Dear colleague,

The saturation dip that two counter-propagating waves produce in a molecular line consists of two components, one on each side of the transition frequency, and time dilation moves both to the red. I first derive their positions from the conservation laws. I then derive their shapes, which decide how the transverse velocities are weighted, and I finish with numbers for a model of an HD overtone line at 1.38 µm.

## Premises and conventions

1. **Molecule.** It has two nondegenerate levels, a lower level $a$ and an upper level $b$, with rest masses $M_a=M$ and $M_b=M+\hbar\omega_0/c^2$. Thus $\hbar\omega_0$ is the difference of the rest energies and contains no recoil. The ratio $\varepsilon=\hbar\omega_0/Mc^2$ is small, and the molecular speeds are small compared with $c$. Frequencies written $\omega$ are angular, and $\nu=\omega/2\pi$.

2. **Light.** Two waves have the same laboratory frequency $\omega$, the wave number $k=\omega/c$ and flat wavefronts. The probe (index $+$) travels along $+z$ and the pump (index $-$) along $-z$. They share the amplitude profile $g=\exp(-r^2/w^2)$, where $r$ is the distance from the axis. The gas is optically thin, and I use the rotating-wave approximation. The signal is the part of the probe absorption that is proportional to the product of the two intensities, which is the lowest order of saturation.

3. **Motion.** The motion along $z$ is quantized, with momentum $P$, and each photon changes $P$ by $\pm\hbar k$. Across the beam the molecule follows a straight line at speed $v$, and the light leaves its transverse momentum $p_\perp$ unchanged.

4. **Relaxation.** Level $j$ loses population at the rate $\gamma_j$, and the optical coherence decays at the rate $\Gamma$. These rates are positive, independent of velocity and accompanied by no frequency shift. A molecule that relaxes leaves the two-level system, so $b$ does not feed $a$. Level $a$ is replenished uniformly in space with a Maxwell distribution at temperature $T$, and $b$ is empty without light. I write $u=\sqrt{2k_BT/M}$.

5. **Doppler limit.** The Doppler width $ku$ is much larger than the relaxation rates, the transit rate $u/w$, the recoil frequency $\hbar k^2/2M$ and the detunings $|\omega-\omega_0|$ of interest. I take the limit in which the equilibrium number of molecules per unit volume and unit $P$ is a constant, $n_0$.

## Positions from energy and momentum conservation

A molecule in level $j$ has the energy $E_j$ given by

$$E_j^2=M_j^2c^4+c^2p_\perp^2+c^2P^2. \tag{1}$$

Let a molecule in $a$ with momentum $P$ absorb a photon from the wave $\pm$. It arrives in $b$ with energy $E_a+\hbar\omega$ and momentum $P\pm\hbar k$, so that

$$(E_a+\hbar\omega)^2=M_b^2c^4+c^2p_\perp^2+c^2(P\pm\hbar k)^2 .$$

Let instead a molecule in $b$ with momentum $P$ emit a photon into that wave. It arrives in $a$, and

$$(E_b-\hbar\omega)^2=M_a^2c^4+c^2p_\perp^2+c^2(P\mp\hbar k)^2 .$$

Subtract Eq. (1) for the starting level from each relation. The terms $\hbar^2\omega^2$ and $c^2\hbar^2k^2$ cancel, and both cases take the same form:

$$2\hbar\omega\,(E_j\mp cP)=(M_b^2-M_a^2)\,c^4 . \tag{2}$$

This is the condition for the wave $\pm$ to be resonant with the state of momentum $P$ in level $j$.

The pump removes molecules from one momentum class of $a$ and deposits them in one momentum class of $b$. A saturation resonance arises when the probe addresses one of these two classes, so that the two waves share a state. Equation (2) must then hold with both signs for the same $j$ and the same $P$. The difference of the two conditions gives $P=0$.

With $P=0$ the energy is $E_j=M_jc^2/\sqrt{1-v^2/c^2}$, where $v$ is the speed in the shared state. Premise 1 gives $(M_b^2-M_a^2)c^4=2Mc^2\hbar\omega_0(1+\varepsilon/2)$ and $M_b=M(1+\varepsilon)$. Solving Eq. (2) for $\omega$ therefore yields one frequency for each shared level:

$$\omega_a=\omega_0\left(1+\frac{\varepsilon}{2}\right)\sqrt{1-\frac{v^2}{c^2}},\qquad \omega_b=\omega_0\,\frac{1+\varepsilon/2}{1+\varepsilon}\sqrt{1-\frac{v^2}{c^2}} . \tag{3}$$

From here on I keep the first order in $\varepsilon$ and in $v^2/c^2$, drop their product, and put $k=\omega_0/c$ in the Doppler and recoil terms. Since $(1+\varepsilon/2)/(1+\varepsilon)=1-\varepsilon/2+\dots$, Eq. (3) becomes

$$\omega_j(v)=\omega_0+\sigma_j\,\omega_r-\frac{\omega_0v^2}{2c^2},\qquad \omega_r=\frac{\varepsilon\omega_0}{2}=\frac{\hbar k^2}{2M}, \tag{4}$$

with $\sigma_a=+1$ and $\sigma_b=-1$.

The two signs follow the flow of kinetic energy. In the lower-level resonance the molecule starts at $P=0$ and ends at $\pm\hbar k$, so the photon supplies the kinetic energy $\hbar\omega_r$ in addition to the internal energy. In the upper-level resonance the molecule starts at $\mp\hbar k$ and the absorption brings it to $P=0$, so its kinetic energy supplies part of the internal energy.

## Detunings away from resonance

To obtain line shapes I need the detuning of each coupled pair of states. At fixed $p_\perp$ and $P=0$, Eq. (1) gives $\partial E/\partial(Mc^2)=Mc^2/E=\sqrt{1-v^2/c^2}$. To the order kept, the gap between the levels is therefore $\hbar\omega_0(1-v^2/2c^2)$. The longitudinal motion adds $P^2/2M$ in each level, where I drop relative corrections of order $\varepsilon$ and of second order in the speed over $c$. A pair with momenta $P_a$ and $P_b$ then has the detuning

$$d=\omega-\omega_0\left(1-\frac{v^2}{2c^2}\right)-\frac{P_b^2-P_a^2}{2M\hbar}.$$

Label each pair by the momentum $P$ of the shared state. If that state is in $a$, then $P_a=P$ and $P_b=P\pm\hbar k$, and the last fraction equals $\pm kP/M+\omega_r$. If it is in $b$, then $P_b=P$ and $P_a=P\mp\hbar k$, and the fraction equals $\pm kP/M-\omega_r$. In both cases

$$d_\pm=\Delta_j\mp\frac{kP}{M},\qquad \Delta_j=\omega-\omega_j(v). \tag{5}$$

The two detunings vanish together at $P=0$ and $\omega=\omega_j(v)$, in agreement with Eq. (4).

## The saturation signal

Consider one pair coupled by one wave, whose Rabi frequency on the axis is $\Omega$. Along the trajectory the profile becomes a function of time, $g(t)$. In the rotating frame the Hamiltonian is

$$H=-\hbar d\,|b\rangle\langle b|-\tfrac12\hbar\Omega g(t)\left(|b\rangle\langle a|+|a\rangle\langle b|\right).$$

The von Neumann equation with the damping of premise 4 gives, for the coherence $\rho=\rho_{ba}$ and the net rate $W$ of transitions from $a$ to $b$,

$$\dot\rho=(id-\Gamma)\rho+\tfrac{i}{2}\Omega g\,N,\qquad W=\Omega g\,\mathrm{Im}\,\rho ,$$

where $N=n_a-n_b$ is the population difference of the pair. Integrating the first equation from the remote past and inserting it in the second gives

$$W(t)=\frac{\Omega^2}{2}\,g(t)\int_0^\infty d\tau\;g(t-\tau)\,e^{-\Gamma\tau}\cos(d\,\tau)\,N(t-\tau). \tag{6}$$

To lowest order the pump acts on $N=n_0$, and Eq. (6) then defines its rate $W_-$. It lowers the population of its state in $a$ and raises that of its state in $b$. Each change decays at the rate of its own level, and each reduces the population difference of the probe pair that contains the state. The reduction through level $j$ is

$$\int_0^\infty ds\;e^{-\gamma_js}\,W_-(t-s).$$

Insert this in Eq. (6) for the probe. The probe's rate falls, through level $j$, by

$$\frac{n_0\Omega_+^2\Omega_-^2}{4}\int_0^\infty\! d\tau_2\int_0^\infty\! ds\int_0^\infty\! d\tau_1\;G\,e^{-\Gamma(\tau_1+\tau_2)-\gamma_js}\cos(d_+\tau_2)\cos(d_-\tau_1), \tag{7}$$

where $G=g(t)\,g(t-\tau_2)\,g(t-\tau_2-s)\,g(t-\tau_2-s-\tau_1)$. The molecule spends the time $\tau_1$ in a coherence made by the pump, the time $s$ in the shared level, and the time $\tau_2$ in a coherence made by the probe.

Now integrate over $P$. By Eq. (5), the product of cosines is half the sum of two cosines, with the arguments

$$\Delta_j(\tau_2+\tau_1)-\frac{kP}{M}(\tau_2-\tau_1)\quad\text{and}\quad\Delta_j(\tau_2-\tau_1)-\frac{kP}{M}(\tau_2+\tau_1).$$

Because $n_0$ is constant, the integrals over $P$ produce the Dirac functions $(2\pi M/k)\,\delta(\tau_2-\tau_1)$ and $(2\pi M/k)\,\delta(\tau_2+\tau_1)$. The second is supported at the corner $\tau_1=\tau_2=0$ of the domain. It contributes zero, since the length of the line $\tau_1+\tau_2=\text{const}$ within the domain shrinks to zero there. The first sets $\tau_1=\tau_2=\tau$, so that

$$\int dP\,\cos(d_+\tau_2)\cos(d_-\tau_1)\;\longrightarrow\;\frac{\pi M}{k}\,\delta(\tau_2-\tau_1)\cos(2\Delta_j\tau). \tag{8}$$

The first-order Doppler phases of the two coherence intervals have cancelled, while the phases due to recoil and time dilation have added.

Equation (7) contains the sequences in which both pump interactions come first. At the same order there are sequences in which the probe acts first or second. Their intermediate quantity is a coherence within one level, between momenta that differ by $2\hbar k$. A density-matrix element whose momenta differ by $m\hbar k$ acquires in a time $t$ the $P$-dependent phase factor $\exp(-imkPt/M)$, and these sequences have $m=1,2,1$ in the three intervals. Their integral over $P$ is thus proportional to $\delta(\tau_1+2s+\tau_2)$, which is again supported at a corner and contributes zero. Finally, the terms of the probe absorption that do not involve the pump depend on $\omega$ through $d_+$ alone, and they become a constant background on integration over $P$.

## Crossing the beam

It remains to sum $G$ over the positions $\mathbf r$ of the molecules in the transverse plane. The four factors of $G$ refer to the earlier positions $\mathbf r-\mathbf v t_i$, with $t_i=0,\ \tau,\ \tau+s,\ 2\tau+s$. The mean of these times is $\bar t=\tau+s/2$, and their deviations from it are $\pm s/2$ and $\pm(\tau+s/2)$. Completing the square gives

$$\sum_i|\mathbf r-\mathbf vt_i|^2=4\,|\mathbf r-\mathbf v\bar t\,|^2+v^2q,\qquad q=(s+\tau)^2+\tau^2 ,$$

and the Gaussian integral is

$$\int d^2r\;G=\frac{\pi w^2}{4}\exp\left(-\frac{v^2q}{w^2}\right). \tag{9}$$

Combine Eqs. (7), (8) and (9). The pump reduces the number of probe photons absorbed per unit time and unit length by

$$S(\omega)=\frac{\pi^2Mw^2n_0\Omega_+^2\Omega_-^2}{16k}\sum_{j=a,b}\big\langle F_j(\Delta_j,v)\big\rangle , \tag{10}$$

$$F_j(\Delta,v)=\int_0^\infty\! d\tau\int_0^\infty\! ds\;e^{-2\Gamma\tau-\gamma_js-v^2q/w^2}\cos(2\Delta\tau). \tag{11}$$

The brackets denote the average over the Maxwell distribution of transverse speeds, $(2v/u^2)\,e^{-v^2/u^2}dv$.

The function $F_j$ is even in $\Delta$. It is positive and largest at $\Delta=0$, because it is the integral of a cosine against a positive weight. Each class of speed $v$ therefore gives two dips in the absorption, each symmetric about its frequency $\omega_j(v)$. For an infinitely wide beam the integrals separate:

$$F_j=\frac{1}{2\gamma_j}\,\frac{\Gamma}{\Gamma^2+\Delta^2}\qquad(w\to\infty).$$

The dips are then Lorentzians of half-width $\Gamma$, and their depths are in the ratio of the lifetimes $1/\gamma_a$ and $1/\gamma_b$ of the shared levels.

## The average over transverse speeds

For $\mathrm{Re}\,\beta\ge0$, integration in the variable $v^2$ gives

$$\langle e^{-\beta v^2}\rangle=\frac{1}{1+\beta u^2},\qquad\langle v^2e^{-\beta v^2}\rangle=\frac{u^2}{(1+\beta u^2)^2}. \tag{12}$$

Measure the frequency from the recoil-shifted position by $x=\omega-\omega_0-\sigma_j\omega_r$, so that $\Delta_j=x+\omega_0v^2/2c^2$. Define also the thermal mean of the second-order Doppler term,

$$D=\frac{\omega_0\langle v^2\rangle}{2c^2}=\frac{\omega_0u^2}{2c^2}=\frac{\omega_0k_BT}{Mc^2}.$$

Write the cosine in Eq. (11) as the real part of an exponential and use Eq. (12) with $\beta=q/w^2-i\omega_0\tau/c^2$. The averaged shape of component $j$ is

$$\Phi_j(x)=\langle F_j\rangle=\mathrm{Re}\int_0^\infty\! d\tau\int_0^\infty\! ds\;\frac{e^{-2\Gamma\tau-\gamma_js+2ix\tau}}{1+u^2q/w^2-2iD\tau}. \tag{13}$$

I define the position of a component as the maximum of its $\Phi_j$. For $D=0$ this lies at $x=0$, and I find its displacement to first order in $D$, treating $D/\Gamma$ as small. Differentiating Eq. (11) and linearizing the sine gives $\partial F_j/\partial\Delta=-C_j(v)\,\Delta$, with the curvature

$$C_j(v)=4\int_0^\infty\! d\tau\int_0^\infty\! ds\;\tau^2e^{-2\Gamma\tau-\gamma_js-v^2q/w^2}.$$

The condition for the maximum becomes $\langle C_j(v)\,(x+\omega_0v^2/2c^2)\rangle=0$, whose solution is

$$x=-\frac{\omega_0\,\bar v_j^{\,2}}{2c^2},\qquad\bar v_j^{\,2}=\frac{\langle C_j\,v^2\rangle}{\langle C_j\rangle}. \tag{14}$$

This identifies the contributing velocities: each speed enters with its Maxwell probability multiplied by the curvature of its own dip. Equation (12) with $\beta=q/w^2$ performs both averages:

$$\bar v_j^{\,2}=u^2\,\frac{I_2}{I_1},\qquad I_n=\int_0^\infty\! d\tau\int_0^\infty\! ds\;\frac{\tau^2e^{-2\Gamma\tau-\gamma_js}}{(1+u^2q/w^2)^n}. \tag{15}$$

For finite $w$ the bracket in the denominator exceeds one, so $I_2<I_1$ and $\bar v_j^{\,2}<u^2$. A finite beam thus favours slow molecules and reduces the shift. As $w\to\infty$ the two integrals become equal, and the first-order shift tends to $-D$.

## Result

Dividing by $2\pi$ and using $\omega_r/2\pi=h\nu_0^2/2Mc^2$, I obtain the positions of the lower-level and upper-level components:

$$\boxed{\;\nu_a=\nu_0+\frac{h\nu_0^2}{2Mc^2}-\frac{\nu_0\bar v_a^{\,2}}{2c^2},\qquad\nu_b=\nu_0-\frac{h\nu_0^2}{2Mc^2}-\frac{\nu_0\bar v_b^{\,2}}{2c^2}\;} \tag{16}$$

These hold under premises 1 to 5, to first order in $\varepsilon$, in $v^2/c^2$ and in $D$. The level enters Eq. (15) through $\gamma_j$ alone. If $\gamma_a=\gamma_b$, or if the beam is infinitely wide, the two components share one Doppler shift, and their separation is

$$\nu_a-\nu_b=\frac{h\nu_0^2}{Mc^2}=\frac{h}{M\lambda^2},\qquad\lambda=\frac{c}{\nu_0}. \tag{17}$$

Otherwise the separation contains the further term $-\nu_0(\bar v_a^{\,2}-\bar v_b^{\,2})/2c^2$.

The curve you record is the sum in Eq. (10). Where one component has a slope at the maximum of the other, the maximum of the sum is displaced from the position in Eq. (16). The frequencies $\nu_a$ and $\nu_b$ are therefore to be extracted by fitting the sum of two shapes of the form (13).

## Equal relaxation rates

For $\gamma_a=\gamma_b=\Gamma=\gamma$ the common value $\bar v^{\,2}$ depends on the beam through the single parameter $\eta=\gamma w/u$, the ratio of the transit time $w/u$ to the lifetime $1/\gamma$. Substitute

$$s=\frac{y\,\xi}{\gamma},\qquad\tau=\frac{y\,(1-\xi)}{2\gamma},\qquad 0<y<\infty,\quad0<\xi<1 .$$

Then $2\Gamma\tau+\gamma s=y$, the Jacobian is $y/2\gamma^2$, and $q=y^2(1+\xi^2)/2\gamma^2$. The bracket in Eq. (15) becomes

$$1+\frac{u^2q}{w^2}=\frac{y^2}{2\eta^2}\,(\mu^2+\xi^2),\qquad\mu=\sqrt{1+\frac{2\eta^2}{y^2}} .$$

The integrals over $\xi$ are $J_n=\int_0^1(1-\xi)^2(\mu^2+\xi^2)^{-n}d\xi$. With the decomposition $(1-\xi)^2=(\mu^2+\xi^2)+(1-\mu^2)-2\xi$ they are elementary:

$$J_1=1+\frac{1-\mu^2}{\mu}\arctan\frac1\mu-\ln\left(1+\frac1{\mu^2}\right),\qquad J_2=\frac{1+\mu^2}{2\mu^3}\arctan\frac1\mu-\frac1{2\mu^2}.$$

Collecting the powers of $y$ and $\eta$ leaves

$$\frac{\bar v^{\,2}}{u^2}=2\eta^2\;\frac{\int_0^\infty y^{-1}e^{-y}J_2\,dy}{\int_0^\infty y\,e^{-y}J_1\,dy}. \tag{18}$$

For $\eta\ll1$ we have $\mu\to1$ wherever $y\gg\eta$, so that $J_1\to1-\ln2$ and $J_2\to(\pi-2)/4$. The denominator tends to $1-\ln 2$. In the numerator, $J_2$ falls as $y^4$ for $y\ll\eta$ and the exponential cuts off $y\gg1$, so the integral grows as $\tfrac14(\pi-2)\ln(1/\eta)$. Hence

$$\bar v^{\,2}\simeq\frac{\pi-2}{2(1-\ln2)}\,(\gamma w)^2\left[\ln\frac1\eta+O(1)\right]\qquad(\eta\ll1). \tag{19}$$

In this limit the contributing speeds are set by $\gamma w$, the speed at which a molecule covers one beam radius in one lifetime. At fixed $\gamma$ and $w$ the temperature enters the leading term through the logarithm.

## Numbers for the HD overtone

I model the line as a single two-level transition at $\lambda$ = 1.38 µm, with $M$ = 3.022 amu, in a gas at $T$ = 300 K. I assume a beam radius $w$ = 5 mm and equal relaxation rates $\gamma$ = 5 × 10⁴ s⁻¹, which means $\gamma/2\pi$ = 7.96 kHz. Both are round parameters of the model.

The transition frequency is $\nu_0$ = 217 THz and the thermal speed is $u$ = 1285 m/s. The expansion parameters are $\varepsilon$ = 3.19 × 10⁻¹⁰ and $u^2/c^2$ = 1.84 × 10⁻¹¹. The Doppler width $ku/2\pi$ = 931 MHz is more than a thousand times the relaxation, transit and recoil frequencies, as premise 5 requires.

One photon changes the velocity by $\hbar k/M$ = 0.0957 m/s. Each component is displaced by $\omega_r/2\pi$ = 34.67 kHz, and Eq. (17) gives a doublet separation of **69.34 kHz**. This separation follows from the mass and the wavelength and is the same for any common value of the relaxation rates.

To first order in $D/\Gamma$, an infinitely wide beam would move both components by $-D/2\pi$ = -2.00 kHz. For the assumed beam, $\eta$ = 0.195, and Eq. (18) gives $\bar v^{\,2}/u^2$ = 0.0551, or $\bar v$ = 301 m/s. The second-order Doppler shift of the model is then **−110 Hz**, less than a tenth of $D/2\pi$ in magnitude. For the assumed beam, the maximum of the unexpanded shape (13) lies at a displacement within one percent of this first-order value.

How wide must the beam be for the full thermal shift to appear? The figure shows the magnitude of the first-order shift against $\eta=\gamma w/u$, for equal relaxation rates and the HD line at $T$ = 300 K. The shift rises steeply for $\eta\ll1$ and approaches $D/2\pi$ = 2.00 kHz only when the transit time is many lifetimes, whereas the assumed beam, at $\eta$ = 0.195, lies on the steep part of the curve.

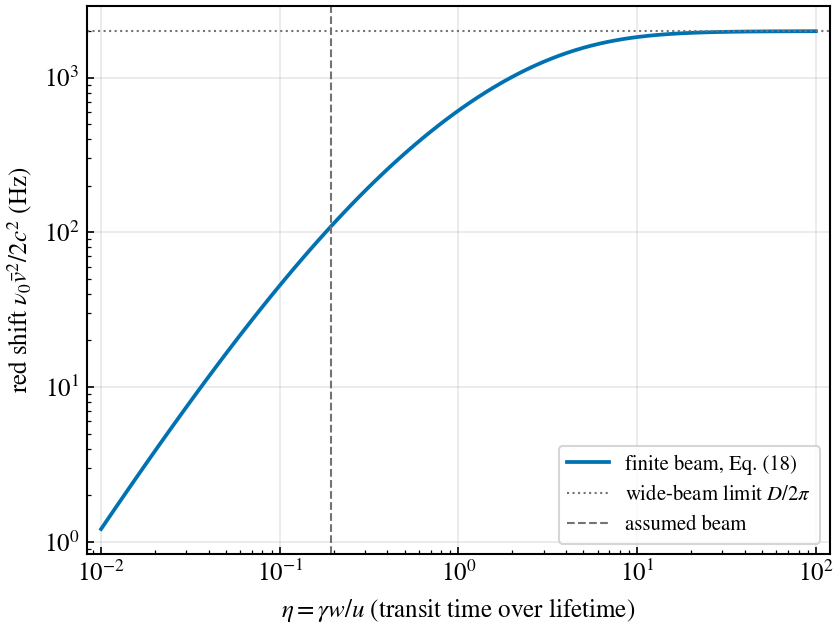

| Case | $\nu_a-\nu_0$ (kHz) | $\nu_b-\nu_0$ (kHz) | Mean (kHz) |
|---|---|---|---|
| Recoil without time dilation | 34.67 | -34.67 | 0 |
| Infinitely wide beam, first order in $D$ | 32.67 | -36.66 | -2.00 |
| Assumed beam and relaxation rate, first order in $D$ | 34.56 | -34.78 | -0.11 |

The recoil cancels in the mean of the two positions, so in this model you recover $\nu_0$ by adding 110 Hz to that mean. Adding the thermal value $D/2\pi$ instead would put $\nu_0$ too high by 1.89 kHz.